# Time–temperature equivalence in surface dehydroxylation

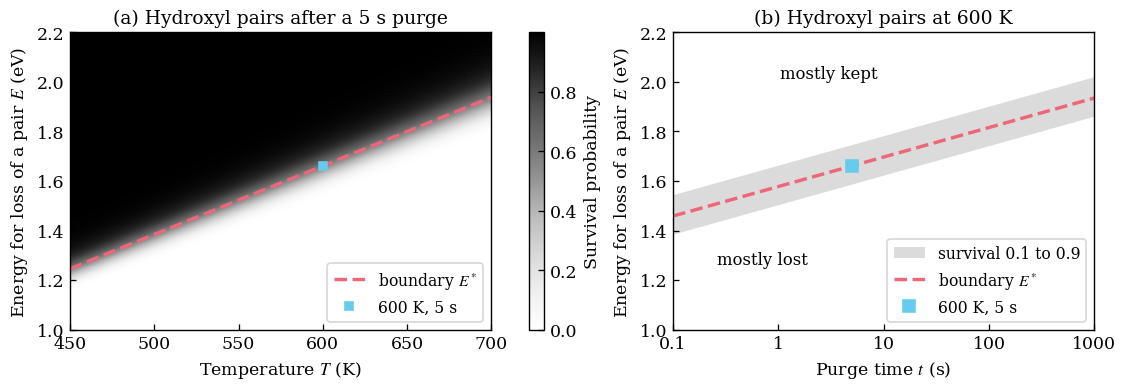

In atomic layer deposition of HfO₂ from HfCl₄ and water, the hydroxyl groups left by the water pulse anchor the next hafnium. During the purge that follows, neighbouring hydroxyls can combine and leave as water. Heating and longer purging both promote this loss, and the **time–temperature equivalence** states how many kelvin of heating do the same damage as a given lengthening of the purge.

The figure shows a rate model in which each pair is lost independently over a fixed energy $E$, with an assumed attempt rate $\nu = 10^{13}\ \mathrm{s^{-1}}$ and no water returning. After a purge of length $t$ at temperature $T$, the survival probability is $\exp(-\nu t\,e^{-E/kT})$, where $k$ is Boltzmann's constant. The dashed boundary is

$$E^* = kT\,[\ln(\nu t) + \gamma], \qquad \gamma \approx 0.577.$$

For a locally flat distribution of energies, a sharp cut at $E^*$ leaves as many pairs as the true, gradual transition.

**Graphical estimate.** The two panels share the same energy scale, so a change of time can be converted into a change of temperature:

1. In (b), start at the blue square and follow the dashed line to a purge ten times longer, 50 s. Read the energy there.
2. In (a), where the purge stays at 5 s, find the same energy on the dashed line and read the temperature below it.

The distance from 600 K is the heating equivalent to the tenfold purge: slightly more than 40 K.

**Analytical form.** The rise of $E^*$ per decade of time, divided by its rise per kelvin, gives

$$\Delta T = \frac{T \ln 10}{\ln(\nu t) + \gamma} = \frac{600\ \mathrm{K} \times 2.303}{32.12} \approx 43\ \mathrm{K}.$$

No property of the energy distribution appears. The number of hydroxyls lost does depend on how many pairs lie in the energy interval crossed, but both routes cross the same interval. The attempt rate enters only through its logarithm: a value of $\nu$ a hundred times larger or smaller would give about 38 K or 50 K.

**Range of validity.** The grey band in (b) is wider than the boundary's shift in one decade, so a tenfold purge thins a range of pairs instead of removing a clean slice. The band's width is proportional to $kT$, and is therefore about 7% greater at 643 K than at 600 K. For a distribution that varies smoothly across the band, this difference matters little. Residual water is more serious: once refilling balances loss, a longer purge removes nothing further, while heating still shifts the balance towards fewer hydroxyls. The equivalence then fails.